\section{Efficiency factor of balanced incomplete blocks}

Cleaning chemistries are to be compared on wafers that are processed in batches. Each wafer of a batch is cleaned in a separate vessel with one chemistry, and all wafers of one batch share a common additive level of the response. When there are more chemistries to compare than wafers in a batch, no batch can hold every chemistry. A balanced incomplete block design spreads the chemistries over the batches so that every pair meets equally often. The derivation below finds the variance of a treatment difference in such a design and compares it with the variance in complete blocks.

\subsection{Premises and conventions}

A treatment is a cleaning chemistry, a block is a batch, and one wafer gives one observation. There are $v$ treatments and $b$ blocks, and the design obeys four rules:
\begin{itemize}
\item each block holds $k$ wafers, with $2\le k<v$;
\item a treatment occurs at most once in a block;
\item each treatment occurs in $r$ blocks;
\item each pair of different treatments occurs together in $\lambda$ blocks.
\end{itemize}
Let $n_{ij}=1$ if treatment $i$ occurs in block $j$, and $n_{ij}=0$ otherwise. For each pair with $n_{ij}=1$ the observation is
\begin{equation}
y_{ij}=\alpha_j+\tau_i+e_{ij}.
\label{model}
\end{equation}
Here $\alpha_j$ is the level of block $j$, with the overall mean included, and $\tau_i$ is the effect of treatment $i$. Both are unknown constants. The errors $e_{ij}$ have mean zero, equal variance $\sigma^2$ and no correlation with one another. No normal distribution is assumed.

Adding a constant to every $\tau_i$ and subtracting it from every $\alpha_j$ leaves all expected observations unchanged. The data therefore cannot fix a single $\tau_i$, and the quantity to estimate is a difference $\tau_i-\tau_l$ with $i\ne l$. The estimate is called intrablock because the block levels are left free, so that information comes from comparisons within blocks.

\subsection{Two counting relations}

Counting the wafers by blocks gives $bk$, and counting them by treatments gives $vr$. Hence
\begin{equation}
bk=vr .
\label{count1}
\end{equation}
Now fix treatment $i$ and count its companions, meaning the other wafers in the blocks where it occurs. There are $r$ such blocks with $k-1$ companions each. Counted the other way, each of the $v-1$ other treatments is a companion $\lambda$ times. Hence
\begin{equation}
\lambda(v-1)=r(k-1).
\label{count2}
\end{equation}
Since $k\ge2$, this relation also shows that $\lambda>0$.

\subsection{Why raw treatment means do not suffice}

Let $T_i=\sum_j n_{ij}y_{ij}$ be the total of treatment $i$. By (\ref{model}), the difference of two raw means has the expected value
\begin{equation}
\mathrm{E}\left[\frac{T_i-T_l}{r}\right]
=\tau_i-\tau_l+\frac1r\sum_j(n_{ij}-n_{lj})\alpha_j .
\end{equation}
A block that holds one of the two treatments without the other contributes its level to the last sum. The raw difference is thus biased whenever that sum differs from zero. The block levels have to be removed, and least squares does so.

\subsection{Least squares with the blocks eliminated}

The sum of squares to minimize is
\begin{equation}
S=\sum_{i,j}n_{ij}\,(y_{ij}-\alpha_j-\tau_i)^2 .
\end{equation}
It is a convex quadratic function of the parameters, so each stationary point is a minimum. Write $B_j=\sum_i n_{ij}y_{ij}$ for the total of block $j$, and mark estimates by a hat. Setting $\partial S/\partial\alpha_j=0$ and $\partial S/\partial\tau_i=0$ gives
\begin{align}
B_j&=k\hat\alpha_j+\sum_m n_{mj}\hat\tau_m,
\label{normalblock}\\
T_i&=r\hat\tau_i+\sum_j n_{ij}\hat\alpha_j .
\label{normaltreat}
\end{align}
Solve (\ref{normalblock}) for $\hat\alpha_j$ and insert the result in (\ref{normaltreat}):
\begin{equation}
T_i-\frac1k\sum_j n_{ij}B_j
=r\hat\tau_i-\frac1k\sum_m\Big(\sum_j n_{ij}n_{mj}\Big)\hat\tau_m .
\label{reduced}
\end{equation}
The left side is the adjusted treatment total
\begin{equation}
Q_i=T_i-\frac1k\sum_j n_{ij}B_j
=\sum_j n_{ij}\left(y_{ij}-\frac{B_j}{k}\right).
\label{Q}
\end{equation}
It adds up the deviations of treatment $i$ from the mean of each block in which it occurs.

The inner sum on the right of (\ref{reduced}) counts the blocks that hold both $i$ and $m$. It equals $r$ for $m=i$ and $\lambda$ for $m\ne i$. Therefore
\begin{align}
Q_i&=r\hat\tau_i-\frac rk\hat\tau_i-\frac{\lambda}{k}\sum_{m\ne i}\hat\tau_m \notag\\
&=\frac{r(k-1)+\lambda}{k}\,\hat\tau_i-\frac{\lambda}{k}\sum_m\hat\tau_m .
\end{align}
In the second line the term $m=i$ was added to the sum and compensated in the first coefficient. By (\ref{count2}), $r(k-1)+\lambda=\lambda(v-1)+\lambda=\lambda v$, so
\begin{equation}
Q_i=\frac{\lambda v}{k}\,\hat\tau_i-\frac{\lambda}{k}\sum_m\hat\tau_m .
\end{equation}
The last sum is the same for every treatment. It cancels when the equation for $l$ is subtracted from the equation for $i$:
\begin{equation}
\hat\tau_i-\hat\tau_l=\frac{k}{\lambda v}\,(Q_i-Q_l).
\label{estimate}
\end{equation}
The difference is determined without any side condition on the treatment effects.

\subsection{What the estimate uses}

For two treatments $i$ and $m$, let $D_{im}$ be the sum of $y_{ij}-y_{mj}$ over the $\lambda$ blocks that hold both. Within a block, $k$ times the deviation of a wafer from the block mean is the sum of its differences from the other wafers. Summing over the blocks of treatment $i$ gives $kQ_i=\sum_{m\ne i}D_{im}$. Since $D_{li}=-D_{il}$, equation (\ref{estimate}) becomes
\begin{equation}
\hat\tau_i-\hat\tau_l=\frac{1}{\lambda v}
\Big[\,2D_{il}+\sum_{m\ne i,l}(D_{im}+D_{ml})\Big].
\label{paths}
\end{equation}
The first term is the direct comparison. Each other term is an indirect comparison through a third treatment $m$.

Block levels cancel in every $D$, and $\mathrm{E}[D_{im}]=\lambda(\tau_i-\tau_m)$. The direct term in the bracket has expected value $2\lambda(\tau_i-\tau_l)$, and each of the $v-2$ indirect terms has expected value $\lambda(\tau_i-\tau_l)$. Together they give $\lambda v(\tau_i-\tau_l)$, so the estimate is unbiased. Under the stated error premises, the Gauss--Markov theorem adds that no other linear unbiased estimate of this difference has a smaller variance.

\subsection{Variance of a difference}

Consider one block, and let $d_{ij}=y_{ij}-B_j/k$ for a treatment $i$ in it. The block mean has variance $\sigma^2/k$, and its covariance with any one observation of the block is also $\sigma^2/k$. Hence
\begin{equation}
\mathrm{Var}(d_{ij})=\sigma^2-\frac{2\sigma^2}{k}+\frac{\sigma^2}{k}
=\sigma^2\,\frac{k-1}{k}.
\end{equation}
For two different treatments in the same block the observations themselves are uncorrelated, which leaves
\begin{equation}
\mathrm{Cov}(d_{ij},d_{lj})=0-\frac{\sigma^2}{k}-\frac{\sigma^2}{k}+\frac{\sigma^2}{k}
=-\frac{\sigma^2}{k}.
\end{equation}
Deviations from different blocks are uncorrelated, because they contain different errors. By (\ref{Q}), $Q_i$ is a sum of $r$ deviations from $r$ blocks, and $Q_i$ and $Q_l$ share $\lambda$ blocks. It follows that
\begin{equation}
\mathrm{Var}(Q_i)=\frac{r(k-1)}{k}\sigma^2,
\qquad
\mathrm{Cov}(Q_i,Q_l)=-\frac{\lambda}{k}\sigma^2 .
\end{equation}
The variance of the difference of the adjusted totals is then
\begin{align}
\mathrm{Var}(Q_i-Q_l)
&=2\,\mathrm{Var}(Q_i)-2\,\mathrm{Cov}(Q_i,Q_l)\notag\\
&=2\sigma^2\,\frac{r(k-1)+\lambda}{k}
=\frac{2\lambda v}{k}\,\sigma^2,
\end{align}
where (\ref{count2}) was used once more. Multiplying by the square of the factor in (\ref{estimate}) yields
\begin{equation}
\mathrm{Var}(\hat\tau_i-\hat\tau_l)
=\left(\frac{k}{\lambda v}\right)^2\frac{2\lambda v}{k}\,\sigma^2
=\frac{2k\sigma^2}{\lambda v}.
\label{variance}
\end{equation}
The labels $i$ and $l$ do not appear on the right. Every pair of treatments is compared with the same precision, which is the balance of the design.

The direct comparison alone, $D_{il}/\lambda$, has variance $2\sigma^2/\lambda$. The indirect comparisons thus reduce the variance by the factor $k/v$.

\subsection{Comparison with complete blocks}

The reference design has $r$ complete blocks. Each holds $v$ wafers, one per treatment, so each treatment is again replicated $r$ times. The number of wafers is $vr$, which by (\ref{count1}) equals the number $bk$ in the incomplete design.

In complete blocks every block level enters every treatment total once. It cancels in $T_i-T_l$, and the difference of the raw means is unbiased. It is also the least-squares estimate, since the steps leading to (\ref{estimate}) remain valid for $k=v$ and $\lambda=r$, where $Q_i-Q_l=T_i-T_l$. With error variance $\sigma_{\mathrm c}^2$ in the complete blocks,
\begin{equation}
\mathrm{Var}_{\mathrm c}(\hat\tau_i-\hat\tau_l)=\frac{2\sigma_{\mathrm c}^2}{r}.
\label{complete}
\end{equation}

The efficiency factor $E$ is defined as the variance in complete blocks divided by the variance in incomplete blocks, at equal replication $r$ and equal error variance, $\sigma_{\mathrm c}^2=\sigma^2$. From (\ref{variance}) and (\ref{complete}),
\begin{equation}
E=\frac{2\sigma^2/r}{2k\sigma^2/(\lambda v)}=\frac{\lambda v}{rk}.
\end{equation}
Relation (\ref{count2}) gives $\lambda/r=(k-1)/(v-1)$, and therefore
\begin{equation}
E=\frac{v(k-1)}{k(v-1)}=\frac{1-1/k}{1-1/v}.
\label{efficiency}
\end{equation}

Three consequences follow.

\begin{enumerate}
\item The replication $r$ has dropped out, so $E$ depends on the number of treatments and the block size alone. At fixed $v$ it rises with $k$.

\item The loss is
\begin{equation}
1-E=\frac{k(v-1)-v(k-1)}{k(v-1)}=\frac{v-k}{k(v-1)},
\end{equation}
which is positive for $k<v$. At equal error variance, incomplete blocks are less precise than complete ones. Equation (\ref{variance}) can be written as $2\sigma^2/(rE)$, so $rE$ acts as an effective replication.

\item If the two block sizes have different error variances, (\ref{variance}) and (\ref{complete}) show that the incomplete design has the smaller variance when
\begin{equation}
\frac{2\sigma^2}{rE}<\frac{2\sigma_{\mathrm c}^2}{r},
\qquad\text{that is,}\qquad
\sigma^2<E\,\sigma_{\mathrm c}^2 .
\label{breakeven}
\end{equation}
The smaller block must lower the error variance by more than the factor $E$ to repay its loss.
\end{enumerate}

\subsection{Illustration: thirteen chemistries in four-wafer batches}

Let $v=13$ chemistries, numbered from 0 to 12, be compared in batches of $k=4$ wafers, with $r=4$ wafers per chemistry. The counting relations require
\begin{equation}
\lambda=\frac{r(k-1)}{v-1}=1,\qquad
b=\frac{vr}{k}=13,
\end{equation}
and the design uses $bk=52$ wafers.

Such a design is obtained by putting the chemistries $j$, $j+1$, $j+3$ and $j+9$ into batch $j$, for $j=0,\dots,12$, with 13 subtracted from any number above 12:

\begin{center}
\begin{tabular}{clcl}
Batch & Chemistries & Batch & Chemistries\\ \hline
0 & 0, 1, 3, 9 & 7 & 7, 8, 10, 3\\
1 & 1, 2, 4, 10 & 8 & 8, 9, 11, 4\\
2 & 2, 3, 5, 11 & 9 & 9, 10, 12, 5\\
3 & 3, 4, 6, 12 & 10 & 10, 11, 0, 6\\
4 & 4, 5, 7, 0 & 11 & 11, 12, 1, 7\\
5 & 5, 6, 8, 1 & 12 & 12, 0, 2, 8\\
6 & 6, 7, 9, 2 & &
\end{tabular}
\end{center}

To see the balance, form the differences between distinct members of $\{0,1,3,9\}$, with 13 added to negative ones. The positive differences are 1, 3, 9, 2, 8 and 6, and the negative ones become 12, 10, 4, 11, 5 and 7. Each number from 1 to 12 occurs once. Two chemistries with a given difference therefore meet in one batch, as $\lambda$ requires.

The efficiency factor is
\begin{equation}
E=\frac{v(k-1)}{k(v-1)}=0.8125,
\end{equation}
and the effective replication is $rE=3.25$.

How much efficiency is gained by enlarging the batch? The plot shows $E$ from (\ref{efficiency}) against $k$ for $v=13$ chemistries and in the limit of large $v$, where $E=1-1/k$; the lines guide the eye between whole values of $k$. Both curves rise steeply for small batches and flatten for larger ones, and the curve for $v=13$ lies above the limit and reaches 1 at the complete block, $k=v$.

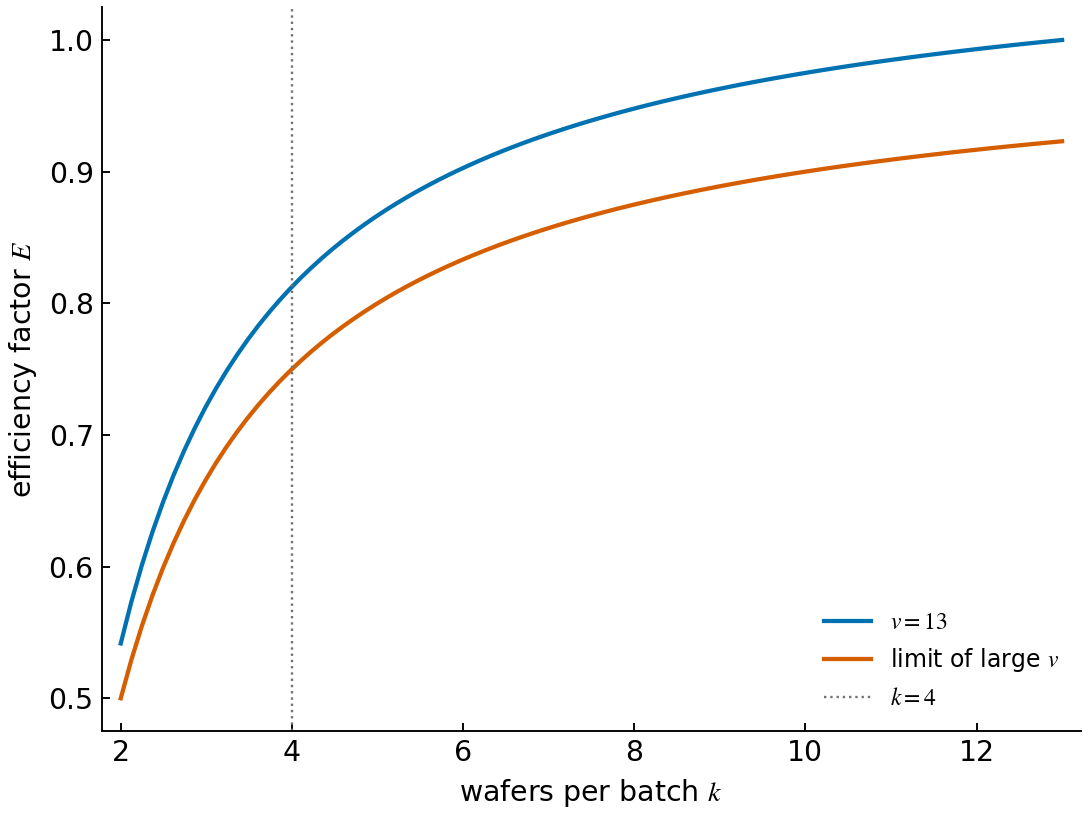

Let the response be the oxide thickness removed by the clean. The error standard deviation within a four-wafer batch is assumed to be $\sigma=0.20$ nm. By (\ref{variance}), the standard deviation of any estimated difference between two chemistries is
\begin{equation}
\sqrt{\frac{2k\sigma^2}{\lambda v}}=0.157\ \text{nm}.
\end{equation}
The direct comparison in the one shared batch would give $\sqrt{2\sigma^2/\lambda}=0.283$ nm. Complete blocks with the same $\sigma$ would give $\sqrt{2\sigma^2/r}=0.141$ nm.

A complete block needs a batch of thirteen wafers. By (\ref{breakeven}), the four-wafer design is the more precise one when the error standard deviation in the large batch exceeds $\sigma/\sqrt E=0.222$ nm. For an assumed value $\sigma_{\mathrm c}=0.25$ nm this condition holds. The complete design then gives a standard deviation of 0.177 nm for a difference, against 0.157 nm for the incomplete design with the same number of wafers.